# Why does my lossy nanosphere need left and right vectors to get its resonance shift?

**Question.** I model a gold nanosphere in a memory oxide as one damped dipole mode with a non-Hermitian matrix $L$. When I change the restoring force alone, $\langle u|L'|u\rangle/\langle u|u\rangle$ predicts a change of linewidth, although the damping rate is fixed. Which formula is right, how does it follow from a stationary functional, and can it be derived in a second, independent way? What does each derivation assume, and what shift per kelvin does the model give?

---

**Answer.** Pair the right vector with the left one. The same pairing gives the sensitivity of a driven response.

## Conventions and result

Work in $\mathbb C^n$ with $\langle a,b\rangle=a^\dagger b$, so $L^*=L^\dagger$. The parameter $p$ is real, and a prime means $d/dp$ at $p_0$. Let $L$ be invertible at $p_0$, and let

$$Lu_0=f,\qquad L^*v_0=g,\qquad Q=\langle g,u_0\rangle .$$

For trial vectors $u=u_0+\delta u$ and $v=v_0+\delta v$, define

$$J[u,v]=\langle g,u\rangle+\langle v,f\rangle-\langle v,Lu\rangle .$$

The claims are

$$J[u,v]=Q-\langle\delta v,L\,\delta u\rangle, \tag{1}$$

$$Q'=\langle g',u_0\rangle+\langle v_0,f'-L'u_0\rangle . \tag{2}$$

The first term of (2) vanishes when $g$ does not depend on $p$.

For an eigenvalue $E$ of algebraic multiplicity one, with $Lu_0=Eu_0$ and $L^*v_0=\bar E v_0$,

$$E'=\frac{\langle v_0,L'u_0\rangle}{\langle v_0,u_0\rangle}. \tag{3}$$

In (3) $L$ need not be invertible, and $u_0,v_0$ denote the eigenvectors.

## Derivation 1: freeze the vectors in a stationary functional

**The functional.** Since $f-Lu=-L\,\delta u$,

$$J=\langle g,u_0\rangle+\langle g,\delta u\rangle-\langle v_0,L\,\delta u\rangle-\langle\delta v,L\,\delta u\rangle .$$

The second and third terms cancel, because $\langle v_0,L\,\delta u\rangle=\langle L^*v_0,\delta u\rangle=\langle g,\delta u\rangle$. This is (1). The error has no term linear in $\delta u$ or $\delta v$ alone, so $J$ is stationary at $(u_0,v_0)$.

**The sensitivity.** Let $L,f,g$ be differentiable at $p_0$, and write $h=p-p_0$. For small $|h|$ the matrix $L(p)$ stays invertible with a bounded inverse, since its determinant and cofactors are continuous at $p_0$. The solution $u(p)$ obeys

$$u_0-u(p)=L(p)^{-1}\,[L(p)u_0-f(p)] .$$

The bracket vanishes at $h=0$ and is differentiable there, so the difference is $O(h)$. The same argument with $L^*$ and $g$ gives $v_0-v(p)=O(h)$.

Now use the old vectors $u_0,v_0$ as trial vectors in the functional $J_p$ that belongs to $p$. By (1),

$$J_p[u_0,v_0]=Q(p)+O(h^2).$$

Subtract the value at $p_0$, divide by $h$ and let $h\to0$. Then $Q'$ equals the derivative of $J_p[u_0,v_0]$ at fixed vectors, which is (2).

**The eigenvalue.** First, $\langle v_0,u_0\rangle\neq0$. If it were zero, $u_0$ would be orthogonal to the kernel of $L^*-\bar E$, hence $u_0=(L-E)a$ for some $a$. That $a$ would be a generalised eigenvector, against multiplicity one.

Take the quotient $\mathcal E[u,v]=\langle v,Lu\rangle/\langle v,u\rangle$. Because $(L-E)u_0=0$ and $(L^*-\bar E)v_0=0$,

$$\mathcal E[u,v]-E=\frac{\langle\delta v,(L-E)\,\delta u\rangle}{\langle v,u\rangle}. \tag{4}$$

To freeze the vectors again, the eigenvectors must move by $O(h)$. Let $L$ be continuously differentiable near $p_0$, and solve

$$(L(p)-E)u=0,\qquad \langle v_0,u-u_0\rangle=0$$

for $(u,E)$. At $p_0$ the linearised map sends $(a,e)$ to $((L-E)a-e\,u_0,\ \langle v_0,a\rangle)$. If the image is zero, pairing its first part with $v_0$ gives $e=0$. Then $a$ is a multiple of $u_0$, and $\langle v_0,a\rangle=0$ makes it zero. The map is invertible, so the implicit function theorem gives differentiable $u(p)$ and $E(p)$.

The same construction for $L^*$ gives $v(p)$ with an eigenvalue $\bar F(p)$. From $\langle v(p),L(p)u(p)\rangle$, read both ways, $(E-F)\langle v(p),u(p)\rangle=0$. The last factor is nonzero near $p_0$, so $F=E$.

Equation (4) at $p$, with trial vectors $u_0,v_0$, now reads

$$\frac{\langle v_0,L(p)u_0\rangle}{\langle v_0,u_0\rangle}=E(p)+O(h^2),$$

and its derivative at $p_0$ is (3).

## Derivation 2: differentiate the Green's operator

**The functional.** Put $G=L^{-1}$, so $Q=\langle g,Gf\rangle$. For any $u,v$, multiply out the product of the two residuals:

$$\langle g-L^*v,\;G(f-Lu)\rangle=\langle g,Gf\rangle-\langle g,u\rangle-\langle v,f\rangle+\langle v,Lu\rangle=Q-J[u,v].$$

The residuals are $-L^*\delta v$ and $-L\,\delta u$. The left side is therefore $\langle L^*\delta v,\delta u\rangle=\langle\delta v,L\,\delta u\rangle$, which is (1).

**The sensitivity.** From

$$G(p)-G(p_0)=-G(p)\,[L(p)-L(p_0)]\,G(p_0)$$

follows $G'=-GL'G$. The product rule gives

$$Q'=\langle g',Gf\rangle+\langle g,Gf'\rangle-\langle g,GL'Gf\rangle .$$

Insert $Gf=u_0$ and $G^*g=v_0$ to obtain (2).

**The eigenvalue.** Let $R(z)=(z-L)^{-1}$, and let $C$ be a counterclockwise circle that encloses $E$ and no other eigenvalue. Eigenvalues depend continuously on the matrix, so for small $|h|$ one eigenvalue stays inside. Since $\operatorname{tr}R(z)=\sum_j(z-E_j)^{-1}$,

$$E(p)=\frac1{2\pi i}\oint_C z\,\operatorname{tr}R(z)\,dz .$$

The resolvent identity gives $R'=RL'R$, uniformly on $C$. By cyclicity $\operatorname{tr}R'=\operatorname{tr}(R^2L')$, and $R^2=-dR/dz$. Integration by parts on the closed contour yields

$$E'=\frac1{2\pi i}\oint_C\operatorname{tr}[R(z)L']\,dz=\operatorname{tr}(PL'),\qquad P=\frac1{2\pi i}\oint_C R(z)\,dz .$$

$P$ is the Riesz projector, whose rank is the algebraic multiplicity, here one. From $R(z)u_0=u_0/(z-E)$ follows $Pu_0=u_0$, so $Px=c(x)u_0$ for every $x$. Likewise $\langle v_0,R(z)x\rangle=\langle v_0,x\rangle/(z-E)$, so $\langle v_0,Px\rangle=\langle v_0,x\rangle$. Hence $c(x)\langle v_0,u_0\rangle=\langle v_0,x\rangle$. The factor $\langle v_0,u_0\rangle$ cannot vanish, because $x=v_0$ makes the right side positive. Thus

$$P=\frac{u_0v_0^\dagger}{\langle v_0,u_0\rangle},$$

and $\operatorname{tr}(PL')$ is (3).

## What each route assumes

| Part | Derivation 1 | Derivation 2 |
|---|---|---|
| Functional (1) | $L$ invertible; solutions $u_0,v_0$ | $L$ invertible; operator $G$ |
| Sensitivity (2) | $L,f,g$ differentiable at $p_0$ | the same |
| Eigenvalue (3) | multiplicity one; $L$ continuously differentiable near $p_0$ | multiplicity one; $L$ differentiable at $p_0$ and continuous near it |
| Tool for (3) | eigenvectors that move by $O(h)$ | a contour and a finite trace |

Both are stated for finite matrices and real $p$. Neither uses $L=L^*$.

## The nanosphere

**Model.** Take a sphere small enough for the quasi-static field, in an oxide of relative permittivity $\varepsilon_h$. Its bound electrons give a background $\varepsilon_b$. Free carriers of density $n$, charge $q$ and mass $m$ are displaced by $x$ and damped at rate $\gamma$. Matching the potential and the normal displacement field at the surface gives the inner field

$$E_{\rm in}=\frac{3\varepsilon_hE_0-nqx/\varepsilon_0}{\varepsilon_b+2\varepsilon_h}.$$

Newton's law $m(\ddot x+\gamma\dot x)=qE_{\rm in}$ then becomes

$$\ddot x+\gamma\dot x+\omega_0^2x=\frac{3\varepsilon_h\,qE_0}{m(\varepsilon_b+2\varepsilon_h)},\qquad \omega_0^2=\frac{\omega_p^2}{\varepsilon_b+2\varepsilon_h},\quad \omega_p^2=\frac{nq^2}{m\varepsilon_0}.$$

Let $\Omega$ be the fixed value of $\omega_0$ at the reference temperature, $s=\omega_0^2/\Omega^2$ and $\kappa=\gamma/\Omega$. With time factor $e^{-i\omega t}$, $\omega=\Omega\lambda$ and state $(x,\dot x/\Omega)$, the free mode obeys $Lu=\lambda u$ with

$$L=\begin{pmatrix}0&i\\-is&-i\kappa\end{pmatrix},\quad u=\begin{pmatrix}1\\-i\lambda\end{pmatrix},\quad v^\dagger=(-is,\ \lambda),\quad \lambda^2+i\kappa\lambda-s=0 .$$

**Your linewidth puzzle.** Formula (3) gives

$$\frac{\partial\lambda}{\partial s}=\frac{\lambda}{s+\lambda^2},\qquad \frac{\partial\lambda}{\partial\kappa}=\frac{-i\lambda^2}{s+\lambda^2}.$$

At $s=1$ and $\kappa<2$ the root with positive real part is $\lambda=a-i\kappa/2$, with $a=\sqrt{1-\kappa^2/4}$ and $|\lambda|=1$. Then $\partial\lambda/\partial s=1/(2a)$ is real, so the linewidth does not change. Your quotient gives $\bar\lambda/2$ instead, whose imaginary part $\kappa/4$ is the spurious change.

The two real parts start together at $\kappa=0$ and then separate, rising for formula (3) and falling for your quotient. The figure shows the real and imaginary parts of $\partial\lambda/\partial s$ from both formulas against the damping $\kappa$, with $s=1$ held fixed. The imaginary part from (3) stays at zero, while that of your quotient grows in proportion to $\kappa$.

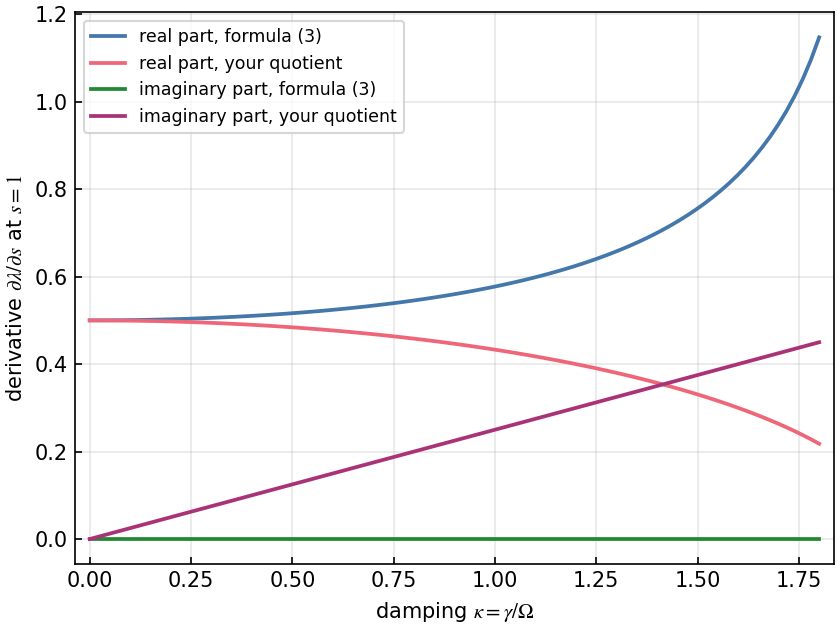

**Temperature shift.** Let the sphere expand freely with linear coefficient $\alpha$ and a fixed number of carriers, while $\varepsilon_b$, $\varepsilon_h$ and $m$ stay constant. Then $n$ varies as the inverse volume and $s'=-3\alpha$. Let $\gamma$ have the relative slope $\beta$, so $\kappa'=\beta\kappa$. The two derivatives combine to

$$\frac{d\omega}{dT}=\Omega\left[-\frac{3\alpha+\beta\kappa^2/2}{2a}-\frac{i\beta\kappa}{2}\right]. \tag{5}$$

For gold at 293 K, $\alpha$ = 14.2 ppm/K (compiled value, Kaye and Laby Online). The other parameters are assumed: $\hbar\omega_p$ = 9 eV, $\hbar\gamma$ = 0.2 eV, $\varepsilon_b$ = 10, $\varepsilon_h$ = 4 and $\beta$ = 0.003 K⁻¹. They give $\hbar\Omega$ = 2.12 eV and $\kappa$ = 0.0943.

By (5), the real part of $\hbar\omega$ shifts by −0.0594 meV/K and the imaginary part by −0.300 meV/K. As a check, solving the quadratic again after heating by 10 K moves the real part by −0.5960 meV, against −0.5939 meV from the linear formula. These are results of the model.

**Driven sphere.** At drive frequency $z\Omega$, measure $x$ in units of the force per mass divided by $\Omega^2$. Formula (2) applies to $(L-z)u=f$ with $f=(0,-i)^T$ and $g=(1,0)^T$:

$$x=\frac1{s-z^2-i\kappa z},\qquad x'=-x^2(s'-i\kappa'z).$$

At $z=s=1$ this becomes $x'/x=-\beta+3i\alpha/\kappa$. With $E_0$ fixed, the amplitude falls by the fraction 0.300 % per kelvin, and its phase lag behind the drive grows by 0.452 mrad per kelvin.